## Supply-limited to solubility-limited crossover for a planar source wafer

A boron nitride source wafer with a skin of B₂O₃ faces an n-type silicon wafer across a gap of width $L$ filled with nitrogen. The skin feeds vapour into the gap, and the silicon takes up boron. At first the vapour supply sets the uptake rate. Once the silicon surface reaches the solubility, diffusion in the solid sets it.

### Premises and result

The model rests on these premises.

1. The problem is one-dimensional. The temperature $T$ is uniform, and the silicon surface stays in place.
2. The vapour consists of molecules that carry $n$ boron atoms each; for B₂O₃, $n=2$. It is an ideal gas, dilute in the nitrogen, and it crosses the gap by diffusion with constant diffusivity $D_g$. The skin holds its pressure at $p_s$.
3. Until the solubility is reached, the silicon surface absorbs every arriving molecule, so that the vapour pressure there is zero, and all its boron enters the silicon.
4. Boron diffuses in the silicon with a constant diffusivity $D$, independent of the boron and donor concentrations. The silicon is a half-space $x>0$ without boron at $t=0$.
5. The dissolved concentration at the surface cannot exceed the solubility $C_{\rm sol}$. After reaching this value it stays there, held by a boron-rich phase on the surface that stores boron not yet dissolved.

Fluxes count boron atoms per area and time and are positive towards and into the silicon. The flux entering the silicon is $j(t)$, and the dose is $Q(t)=\int_0^t j\,dt'$. The results are

$$J=\frac{nD_gp_s}{k_BTL},\qquad t^*=\frac{\pi D C_{\rm sol}^2}{4J^2},$$

$$Q(t)=\begin{cases}Jt, & t\le t^*,\\[4pt] \dfrac{2J}{\pi}\left[t\arcsin\sqrt{\dfrac{t^*}{t}}+\sqrt{t^*(t-t^*)}\right], & t\ge t^*.\end{cases}$$

For $t\gg t^*$ the dose approaches $2C_{\rm sol}\sqrt{Dt/\pi}$. The linear law thus ends at $t^*$, and the square-root law is approached gradually from there.

### First derivation: Laplace transform in time

**The gap.** Let $z$ run from the source at $z=0$ to the silicon at $z=L$, and let $c(z,t)$ be the number density of vapour molecules. At the source $c=c_s=p_s/(k_BT)$, at the silicon $c=0$, and the gap starts empty. With $\hat c(z,s)=\int_0^\infty c\,e^{-st}dt$ and $q=\sqrt{s/D_g}$, the diffusion equation becomes $\hat c''=q^2\hat c$. The solution that meets both boundary values is

$$\hat c(z,s)=\frac{c_s}{s}\,\frac{\sinh q(L-z)}{\sinh qL}.$$

The boron flux arriving at $z=L$ therefore has the transform

$$\hat N(s)=-nD_g\left.\frac{\partial\hat c}{\partial z}\right|_{z=L}=\frac{nD_gc_s}{s}\,\frac{q}{\sinh qL}.$$

Apart from a simple pole at $s=0$, its poles lie at $s=-m^2\pi^2D_g/L^2$ with $m=1,2,\dots$, where they give decaying exponentials. The final-value theorem applies, and the flux tends to

$$J=\lim_{s\to0}s\hat N(s)=\frac{nD_gc_s}{L}=\frac{nD_gp_s}{k_BTL}.$$

The next term follows from $qL/\sinh qL=1-q^2L^2/6+\dots$. It gives $\hat N/s=J/s^2-JL^2/(6D_gs)+\dots$, so after the exponentials have decayed the delivered amount is $J(t-t_{\rm lag})$ with $t_{\rm lag}=L^2/(6D_g)$. For $t_{\rm lag}\ll t^*$ the supply is taken as $J$ from $t=0$.

**A relation between surface concentration and dose.** In the silicon, the transform of $\partial C/\partial t=D\,\partial^2C/\partial x^2$ with $C(x,0)=0$ is $s\hat C=D\hat C''$. The solution that vanishes at depth is

$$\hat C(x,s)=\hat C_0(s)\,e^{-x\sqrt{s/D}},$$

where $\hat C_0$ is the transform of the surface concentration $C_0(t)=C(0,t)$. The entering flux and the dose have the transforms

$$\hat j=-D\hat C'(0,s)=\sqrt{sD}\,\hat C_0,\qquad \hat Q=\frac{\hat j}{s}=\sqrt{\frac{D}{s}}\,\hat C_0 .$$

Since $s^{-1/2}$ is the transform of $1/\sqrt{\pi t}$, the convolution theorem gives

$$Q(t)=\sqrt{\frac D\pi}\int_0^t\frac{C_0(\tau)}{\sqrt{t-\tau}}\,d\tau .$$

**The supply-limited stage.** Here $j=J$, so $\hat j=J/s$ and

$$\hat C_0=\frac{J}{\sqrt D\,s^{3/2}}\quad\Longrightarrow\quad C_0(t)=2J\sqrt{\frac{t}{\pi D}} .$$

Setting $C_0(t^*)=C_{\rm sol}$ and squaring gives

$$t^*=\frac{\pi DC_{\rm sol}^2}{4J^2}.$$

**The solubility-limited stage.** The surface history is now known at all times: $C_0=C_{\rm sol}\sqrt{\tau/t^*}$ for $\tau\le t^*$ and $C_0=C_{\rm sol}$ for $\tau\ge t^*$. For $t\ge t^*$ the convolution becomes

$$Q(t)=C_{\rm sol}\sqrt{\frac D\pi}\left[\frac1{\sqrt{t^*}}\int_0^{t^*}\sqrt{\frac{\tau}{t-\tau}}\,d\tau+2\sqrt{t-t^*}\right].$$

Substitute $\tau=t\sin^2\varphi$ and define $\theta=\arcsin\sqrt{t^*/t}$. The integral is

$$2t\int_0^\theta\sin^2\varphi\,d\varphi=t(\theta-\sin\theta\cos\theta)=t\theta-\sqrt{t^*(t-t^*)} .$$

After division by $\sqrt{t^*}$ its second term is $-\sqrt{t-t^*}$, which cancels half of the last term in the bracket. Hence

$$Q(t)=C_{\rm sol}\sqrt{\frac D\pi}\left[\frac{t\theta}{\sqrt{t^*}}+\sqrt{t-t^*}\right].$$

The definition of $t^*$ gives $C_{\rm sol}\sqrt{D/\pi}=2J\sqrt{t^*}/\pi$. Inserting this yields

$$Q(t)=\frac{2J}{\pi}\left[t\arcsin\sqrt{\frac{t^*}{t}}+\sqrt{t^*(t-t^*)}\right],$$

as stated. In the derivative, the term from the arcsine, $-\tfrac12\sqrt{t^*/(t-t^*)}$, cancels the one from the square root. What remains is

$$j(t)=\frac{2J}{\pi}\arcsin\sqrt{\frac{t^*}{t}},\qquad t\ge t^* .$$

This flux equals $J$ at $t^*$ and falls below it afterwards, so a supply that continues at $J$ covers the uptake.

### Second derivation: the flux as the diffusing field

**The gap.** In the steady state, conservation makes the boron flux $N$ independent of $z$. Integrating Fick's law $N=-nD_g\,dc/dz$ across the gap gives

$$NL=-nD_g\int_{c_s}^{0}dc=nD_g\frac{p_s}{k_BT},$$

so $N=J=nD_gp_s/(k_BTL)$.

**An equation for the flux.** In the silicon, define the flux field $F(x,t)=-D\,\partial C/\partial x$. Differentiating the diffusion equation with respect to $x$ and multiplying by $-D$ gives

$$\frac{\partial F}{\partial t}=D\frac{\partial^2F}{\partial x^2}.$$

Because $C$ vanishes at depth, the surface concentration is the area under the flux profile divided by $D$:

$$C(0,t)=\frac1D\int_0^\infty F(x,t)\,dx .$$

**The supply-limited stage.** The conditions are $F(0,t)=J$, $F(x,0)=0$ and $F\to0$ at depth. They contain no length, so try $F=Jf(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The equation reduces to

$$f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .$$

One integration gives $f'\propto e^{-\eta^2}$, and a second with the boundary values gives $f=\operatorname{erfc}\eta$. Using $\int_0^\infty\operatorname{erfc}\eta\,d\eta=1/\sqrt\pi$,

$$C(0,t)=\frac{J}{D}\,2\sqrt{Dt}\,\frac1{\sqrt\pi}=2J\sqrt{\frac{t}{\pi D}} .$$

This reaches $C_{\rm sol}$ at $t^*=\pi DC_{\rm sol}^2/(4J^2)$, and until then $Q=Jt$.

**The solubility-limited stage.** For $t>t^*$ the surface concentration is constant. Conservation, $\partial C/\partial t=-\partial F/\partial x$, turns this into

$$\left.\frac{\partial F}{\partial x}\right|_{x=0}=0 .$$

The flux field now diffuses in a half-space with a reflecting wall, starting from $F(x,t^*)=J\operatorname{erfc}\!\big(x/(2\sqrt{Dt^*})\big)$. Reflection conserves the area $\int_0^\infty F\,dx$, so the surface concentration indeed remains $C_{\rm sol}$.

Let $\vartheta=t-t^*$. Extending the initial flux evenly to $x<0$ and spreading it with the Gaussian kernel of free diffusion gives, at the wall,

$$j(t)=F(0,t)=\int_0^\infty J\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt^*}}\right)\frac{e^{-x^2/(4D\vartheta)}}{\sqrt{\pi D\vartheta}}\,dx .$$

With $y=x/(2\sqrt{D\vartheta})$ and $b=\sqrt{\vartheta/t^*}$, and with the error function written as an integral,

$$j(t)=\frac{4J}{\pi}\int_0^\infty dy\int_{by}^\infty dv\,e^{-(y^2+v^2)} .$$

The region of integration is the part of the first quadrant above the line $v=by$. In polar coordinates it is a wedge of opening angle $\pi/2-\arctan b=\arctan(1/b)$. The radial integral is $\int_0^\infty re^{-r^2}dr=1/2$. Therefore

$$j(t)=\frac{2J}{\pi}\arctan\sqrt{\frac{t^*}{t-t^*}}=\frac{2J}{\pi}\arcsin\sqrt{\frac{t^*}{t}} .$$

The last step holds because an angle with tangent $\sqrt{t^*/(t-t^*)}$ has sine $\sqrt{t^*/t}$.

**The dose.** It remains to integrate the flux from $t^*$ to $t$. Put $t'=t^*/\sin^2\varphi$, so that $\varphi$ runs from $\pi/2$ down to $\theta=\arcsin\sqrt{t^*/t}$. Integration by parts gives

$$\int_{t^*}^{t}\varphi\,dt'=t\theta-\frac{\pi t^*}{2}+t^*\int_\theta^{\pi/2}\frac{d\varphi}{\sin^2\varphi}=t\theta-\frac{\pi t^*}{2}+t^*\cot\theta .$$

Here $t^*\cot\theta=\sqrt{t^*(t-t^*)}$. Multiplying by $2J/\pi$ and adding the dose $Jt^*$ of the first stage removes the middle term:

$$Q(t)=\frac{2J}{\pi}\left[t\theta+\sqrt{t^*(t-t^*)}\right].$$

This is the result of the first derivation.

### What each route assumes

Both routes use premises 1 to 5. Both take the supply as $J$ from $t=0$, which requires $t_{\rm lag}\ll t^*$. After $t^*$ they use the condition $C(0,t)=C_{\rm sol}$. The arriving flux may then differ from $J$, provided that the stored boron and the arrivals together cover $j(t)$.

The first route also assumes that the gap starts empty, and from this it obtains the lag. In the silicon it uses linearity and zero initial boron to connect dose and surface concentration. That connection holds for any surface history with a Laplace transform; the constant supply enters when the history is specified.

The second route assumes a steady gap from the outset and gives no lag. Its similarity solution needs a constant supply and a solid without a length scale. Its second stage needs the flux profile at $t^*$ and a constant surface concentration afterwards. The same reflecting-wall calculation accepts another initial flux profile if the area under it is $DC_{\rm sol}$.

### Shape of the crossover

The logarithmic slope of the dose, $m=d\ln Q/d\ln t=tj/Q$, measures the change of growth law. Since $\sqrt{t^*(t-t^*)}=t\sin\theta\cos\theta$,

$$m=\frac{\theta}{\theta+\sin\theta\cos\theta}=\frac{1}{1+\dfrac{\sin2\theta}{2\theta}} .$$

As $t$ grows from $t^*$ to infinity, $\theta$ falls from $\pi/2$ to zero and $\sin2\theta/(2\theta)$ rises from 0 to 1. The slope falls continuously from 1 to $1/2$.

The limiting law is $Q_\infty=2C_{\rm sol}\sqrt{Dt/\pi}$, which can also be written $(4J/\pi)\sqrt{t^*t}$. The ratio to it is

$$\frac{Q}{Q_\infty}=\frac12\left(\frac{\theta}{\sin\theta}+\cos\theta\right).$$

Its derivative with respect to $\theta$ is $\cos\theta(\sin\theta\cos\theta-\theta)/(2\sin^2\theta)$, which is negative for $0<\theta<\pi/2$. The ratio therefore rises with time from $\pi/4$ to 1, and the dose approaches the square-root law from below.

| $t/t^*$ | $Q/(Jt^*)$ | $j/J$ | slope $m$ | $Q/Q_\infty$ |
|---|---|---|---|---|
| 1 | 1 | 1 | 1 | 0.785 |
| 2 | 1.64 | 0.500 | 0.611 | 0.909 |
| 4 | 2.44 | 0.333 | 0.547 | 0.957 |
| 16 | 5.04 | 0.161 | 0.511 | 0.989 |

The straight line $Jt$ and the curve $Q_\infty$ meet at $t=16t^*/\pi^2$, or 1.62 $t^*$. A crossover time read from the intersection of the two limiting laws thus exceeds the time at which the surface reaches solubility by this factor.

Time, in units of $t^*$, is the variable against which the plot shows the dose $Q/(Jt^*)$ and its two limiting laws, with $J$, $D$ and $C_{\rm sol}$ held fixed. The full result leaves the straight line at $t^*$, before the limiting laws meet, and then approaches the square-root law from below.

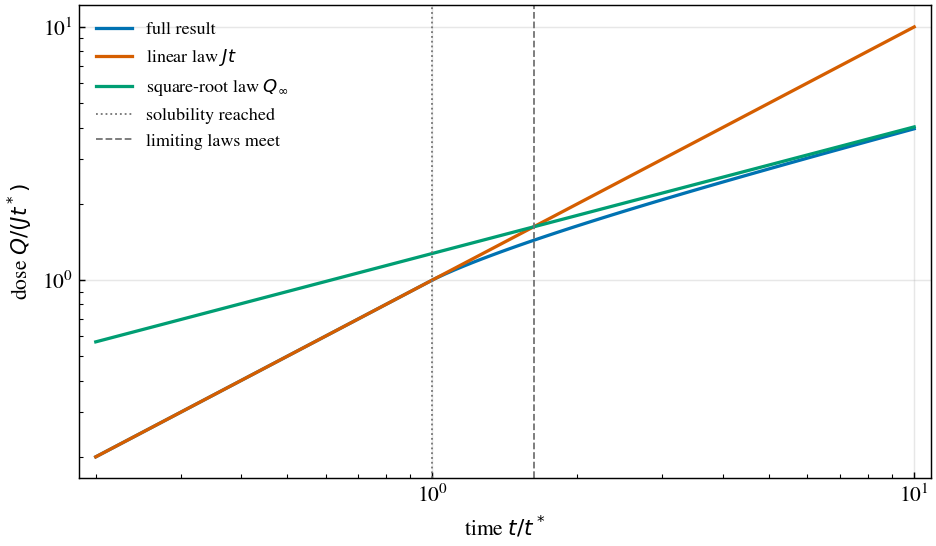

### A model run at 950 °C

Take a gap of 2.5 mm in nitrogen at 1 atm. The assumed model parameters are a vapour pressure $p_s$ of 0.002 Pa, a gas diffusivity $D_g$ of 1 cm²/s, a solid diffusivity $D$ of 10⁻¹⁴ cm²/s and a solubility $C_{\rm sol}$ of 2 × 10²⁰ cm⁻³. The values that follow belong to this model.

With $n=2$ the supply is $J=$ 9.47 × 10¹¹ cm⁻² s⁻¹. The surface reaches solubility at $t^*=$ 350 s, when the dose is 3.32 × 10¹⁴ cm⁻². The gap lag is 0.0104 s, less than a thousandth of $t^*$, and $p_s$ is less than a millionth of the total pressure. These two comparisons support the steady supply and the dilute vapour in this model.

After 1800 s the run is in the solubility-limited stage. The dose is 9.25 × 10¹⁴ cm⁻². Continued linear growth would give 1.71 × 10¹⁵ cm⁻², and the limiting square-root law gives 9.57 × 10¹⁴ cm⁻².

Doubling the gap halves $J$ and multiplies $t^*$ by four, to 1400 s. The same run still passes the crossover, and its dose becomes 8.12 × 10¹⁴ cm⁻². Halving the supply has lowered the dose by 12.3 percent. In a run that ends before $t^*$ for both gaps, it would lower the dose by half, because there $Q=Jt$.